# Solution key: mass defects and mass disorder in a harmonic crystal

**Problem.** A harmonic crystal has fixed force constants, and its atoms differ in mass alone.

- (a) Find the condition for modes at a single mass defect, and solve it for the linear chain.
- (b) Find the phonon decay rate for weak mass disorder from the coherent-potential approximation (CPA).
- (c) Give its form in the Debye range.
- (d) Evaluate the disorder width of the Raman line for a germanium crystal of given isotopic composition, in a model with a stated density of modes.

## Premises and conventions

1. The crystal has $N$ atoms and periodic boundaries. All sites are equivalent by symmetry, and each has cubic site symmetry. The chain in part (a) has one displacement per atom instead of three.
2. The time factor is $e^{-i\omega t}$ with $\omega>0$. Response functions are retarded, so $\omega$ stands for $\omega+i0$ where a pole lies on the real axis.
3. The reference crystal has mass $M$ at every site and force-constant matrix $\Phi$. Its modes obey $\Phi e_s=Mw_s^2e_s$ with orthonormal $e_s$.
4. The density of modes is normalised to one:
$$\rho(w)=\frac1{3N}\sum_s\delta(w-w_s),\qquad \int_0^{\omega_{\max}}\rho(w)\,dw=1 .$$

The reference Green function is $G=(M\omega^2-\Phi)^{-1}$. Expanding it in the modes gives, at site 0,
$$G_{0\alpha,0\beta}=\sum_s\frac{e_s(0\alpha)\,e_s^*(0\beta)}{M(\omega^2-w_s^2)} .$$

Cubic site symmetry makes this block a multiple of the unit matrix. Equivalence of the sites lets us replace it by its average over all $3N$ coordinates. Since $\sum_{i\alpha}|e_s(i\alpha)|^2=1$,
$$G_{00}=\frac{F(\omega)}{M},\qquad F(\omega)=\int_0^{\omega_{\max}}\frac{\rho(w)\,dw}{\omega^2-w^2}. \tag{1}$$

## (a) One mass defect

**Step 1: condition for a mode.** Let site 0 carry the mass $M'$, and define $\varepsilon=1-M'/M$. The equation of motion is
$$(M\omega^2-\Phi)u=\varepsilon M\omega^2\,P_0u,$$
where $P_0$ projects on site 0. For $\omega>\omega_{\max}$ the matrix on the left can be inverted. Multiplication by $G$ and projection on site 0 give $u_0=\varepsilon\omega^2F(\omega)u_0$.

If $u_0=0$, the right-hand side vanishes and so does $u$. A mode above the band therefore has $u_0\ne0$ and obeys
$$1=\varepsilon\,\omega^2\,\mathrm P\!\!\int_0^{\omega_{\max}}\frac{\rho(w)\,dw}{\omega^2-w^2}. \tag{2}$$

The principal value P has no effect above the band, where the integrand is regular. Inside the band, the defect-site response is $G_{00}/(1-\varepsilon\omega^2F)$ with complex $F$. There (2) states that the real part of the denominator vanishes, which is a resonance condition and not a condition for a bound mode.

**Step 2: existence.** Above the band,
$$\omega^2F(\omega)=1+\int_0^{\omega_{\max}}\frac{w^2\rho(w)\,dw}{\omega^2-w^2}.$$
This function decreases steadily to 1 as $\omega\to\infty$. Let $L$ be its limit, finite or infinite, as $\omega\to\omega_{\max}$ from above. A local mode exists when $1<1/\varepsilon<L$. This requires $\varepsilon>0$, so the defect must be lighter than the host atom.

**Step 3: linear chain.** For nearest-neighbour springs of force constant $\kappa$ and lattice spacing $a$, the modes are $w=\omega_{\max}|\sin(qa/2)|$ with $\omega_{\max}^2=4\kappa/M$. The wavenumbers $q$ are uniformly distributed, so $\theta=|q|a/2$ is uniform on $[0,\pi/2]$. Thus
$$F(\omega)=\frac2\pi\int_0^{\pi/2}\frac{d\theta}{\omega^2-\omega_{\max}^2\sin^2\theta}.$$

With $t=\tan\theta$, we have $d\theta=dt/(1+t^2)$ and $\sin^2\theta=t^2/(1+t^2)$. Hence
$$F(\omega)=\frac2\pi\int_0^\infty\frac{dt}{\omega^2+(\omega^2-\omega_{\max}^2)t^2}
=\frac1{\omega\sqrt{\omega^2-\omega_{\max}^2}}. \tag{3}$$

Condition (2) becomes $\sqrt{\omega^2-\omega_{\max}^2}=\varepsilon\omega$. For $0<\varepsilon<1$ both sides are positive, and squaring gives
$$\boxed{\;\omega_{\rm loc}=\frac{\omega_{\max}}{\sqrt{1-\varepsilon^2}}\;} \tag{4}$$

**Check by substitution.** Try $u_n=u_0(-r)^{|n|}$ with $r=(1-\varepsilon)/(1+\varepsilon)$. The host sites require
$$M\omega^2=\kappa\left(2+r+\frac1r\right)=\frac{4\kappa}{1-\varepsilon^2}.$$
The defect site requires $M(1-\varepsilon)\omega^2=2\kappa(1+r)=4\kappa/(1+\varepsilon)$. Both agree with (4). Since $0<r<1$, the displacement decays away from the defect.

The plot below shows the local-mode frequency (4) of the linear chain against $\varepsilon$, in units of $\omega_{\max}$, with $\kappa$ and the host mass $M$ held fixed. The mode separates from the band only slowly for a slightly lighter defect: at $\varepsilon=1/2$ it lies at 1.15 $\omega_{\max}$. It rises steeply as the defect mass becomes small compared with $M$.

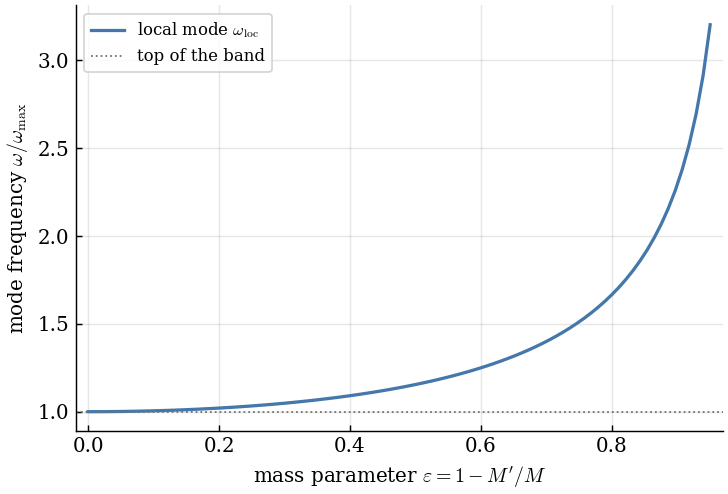

## (b) Weak mass disorder

**Step 1: definitions.** Each site independently carries mass $M_i$ with probability $c_i$. From here on, $M$ is the mean mass:
$$M=\sum_ic_iM_i,\qquad \varepsilon_i=1-\frac{M_i}{M},\qquad \sum_ic_i\varepsilon_i=0,\qquad g=\sum_ic_i\left(1-\frac{M_i}{M}\right)^2 .$$

**Step 2: effective medium.** The CPA replaces every mass by the complex, frequency-dependent value $M(1-\tilde\varepsilon)$. The medium has the Green function
$$\tilde G=[M(1-\tilde\varepsilon)\omega^2-\Phi]^{-1},\qquad
\tilde G_{00}=\frac{\tilde F}{M},\qquad
\tilde F=\int_0^{\omega_{\max}}\frac{\rho(w)\,dw}{(1-\tilde\varepsilon)\omega^2-w^2}.$$

Putting a real atom of kind $i$ on one site subtracts $V_i=M\omega^2(\varepsilon_i-\tilde\varepsilon)$ from the inverse Green function there. Repeated scattering at this site sums to
$$t_i=V_i+V_i\tilde G_{00}V_i+\dots=\frac{V_i}{1-V_i\tilde G_{00}} .$$

The CPA premise is that the mean scattering from one site vanishes, $\sum_ic_it_i=0$. After division by $M\omega^2$ this reads
$$\sum_ic_i\frac{\varepsilon_i-\tilde\varepsilon}{1-(\varepsilon_i-\tilde\varepsilon)\omega^2\tilde F}=0 . \tag{5}$$

**Step 3: weak-disorder limit.** Let all $\varepsilon_i$ be small, with $|\varepsilon_i\omega^2F|\ll1$, and let $\rho$ be smooth near $\omega$. Expansion of (5) gives
$$\sum_ic_i(\varepsilon_i-\tilde\varepsilon)+\omega^2\tilde F\sum_ic_i(\varepsilon_i-\tilde\varepsilon)^2+\dots=0 .$$

The first sum is $-\tilde\varepsilon$, because the mean of $\varepsilon_i$ is zero. The second sum is $g+\tilde\varepsilon^2$. Hence $\tilde\varepsilon$ is of second order in the mass deviations. To that order $\tilde F$ may be replaced by $F$:
$$\tilde\varepsilon(\omega)=g\,\omega^2F(\omega). \tag{6}$$

**Step 4: imaginary part.** We use $1/(x+i0)=\mathrm P(1/x)-i\pi\delta(x)$ and, for positive $w$ and $\omega$, $\delta(\omega^2-w^2)=\delta(w-\omega)/(2\omega)$. Then
$$\operatorname{Im}F(\omega)=-\frac{\pi\rho(\omega)}{2\omega},\qquad
\operatorname{Im}\tilde\varepsilon(\omega)=-\frac\pi2\,g\,\omega\,\rho(\omega). \tag{7}$$

**Step 5: decay rate.** The medium has the same mode vectors $e_s$ as the reference crystal. The response of mode $s$ is therefore
$$\frac1{M[(1-\tilde\varepsilon)\omega^2-w_s^2]} .$$

Write $\omega=w_s+\delta$. To leading order the bracket is $2w_s\delta-w_s^2\tilde\varepsilon$, with $\tilde\varepsilon$ taken at $w_s$. The pole lies at $\delta=w_s\tilde\varepsilon/2$. Its real part is a frequency shift, and its imaginary part is
$$\operatorname{Im}\delta=-\frac\pi4\,g\,w_s^2\,\rho(w_s).$$

The amplitude decays as $e^{-|\operatorname{Im}\delta|t}$. The energy is quadratic in the amplitude and decays as $e^{-t/\tau}$ with $1/\tau=2|\operatorname{Im}\delta|$. Writing $\omega$ for the mode frequency,
$$\boxed{\;\frac1\tau=\frac\pi2\,g\,\omega^2\rho(\omega)\;} \tag{8}$$

The imaginary part of the response is a Lorentzian in $\omega$. Its full width at half maximum is $2|\operatorname{Im}\delta|$, which equals $1/\tau$.

## (c) Debye range

Let $\omega=v|\mathbf k|$ for each of the three acoustic branches, and let $\Omega_0$ be the volume per atom. One branch has
$$\frac{N\Omega_0}{(2\pi)^3}\,\frac{4\pi}{3}\left(\frac\omega v\right)^3$$
modes below $\omega$. Differentiation, multiplication by 3 branches and division by $3N$ give
$$\rho(\omega)=\frac{\Omega_0\omega^2}{2\pi^2v^3}. \tag{9}$$

Insertion in (8) yields
$$\boxed{\;\frac1\tau=\frac{\Omega_0\,g\,\omega^4}{4\pi v^3}\;} \tag{10}$$

If the branches have different isotropic speeds $v_j$, the same count replaces $v^{-3}$ by $\frac13\sum_jv_j^{-3}$.

## (d) Disorder width of the germanium Raman line

**Composition.** The following isotopic masses and atomic fractions are given. The last column follows from the definition of $\varepsilon_i$.

| Isotope | $M_i$ (amu) | $c_i$ (%) | $\varepsilon_i$ |
|---|---:|---:|---:|
| A | 69.924 | 20.5 | 0.0373 |
| B | 71.922 | 27.4 | 0.0098 |
| C | 72.923 | 7.8 | -0.0040 |
| D | 73.921 | 36.5 | -0.0177 |
| E | 75.921 | 7.8 | -0.0453 |

The mean mass is 72.632 amu. Every $|\varepsilon_i|$ is below 1/20, and the disorder parameter is $g=$ 5.87 × 10⁻⁴.

**Line and density of modes.** The Raman line is modelled as the response of one optical mode at zero wavevector. Its wavenumber $\tilde\nu_0=\omega_0/(2\pi c)$, with $c$ the speed of light, is set to the compiled TO value for Ge, 300.9 cm⁻¹ at 300 K (Ioffe Institute).

Per unit wavenumber the density of modes is $\tilde\rho=2\pi c\,\rho$. The model takes an assumed value $\tilde\rho(\tilde\nu_0)=$ 0.001 cm, smooth across the line, and assumes that the expansion condition of part (b) holds there.

**Width.** Dividing (8) by $2\pi c$ and inserting these definitions gives
$$\Delta\tilde\nu=\frac{1}{2\pi c\,\tau}=\frac\pi2\,g\,\tilde\nu_0^2\,\tilde\rho(\tilde\nu_0).$$

The full width at half maximum due to mass disorder in this model is

**$\Delta\tilde\nu=$ 0.0835 cm⁻¹,**

and the corresponding energy decay time is $\tau=$ 63.6 ps.

The width is proportional to the assumed $\tilde\rho(\tilde\nu_0)$, and formula (8) gives zero where the density of modes vanishes. The number is therefore a result of the model with this density, not a prediction of the total Raman width of germanium.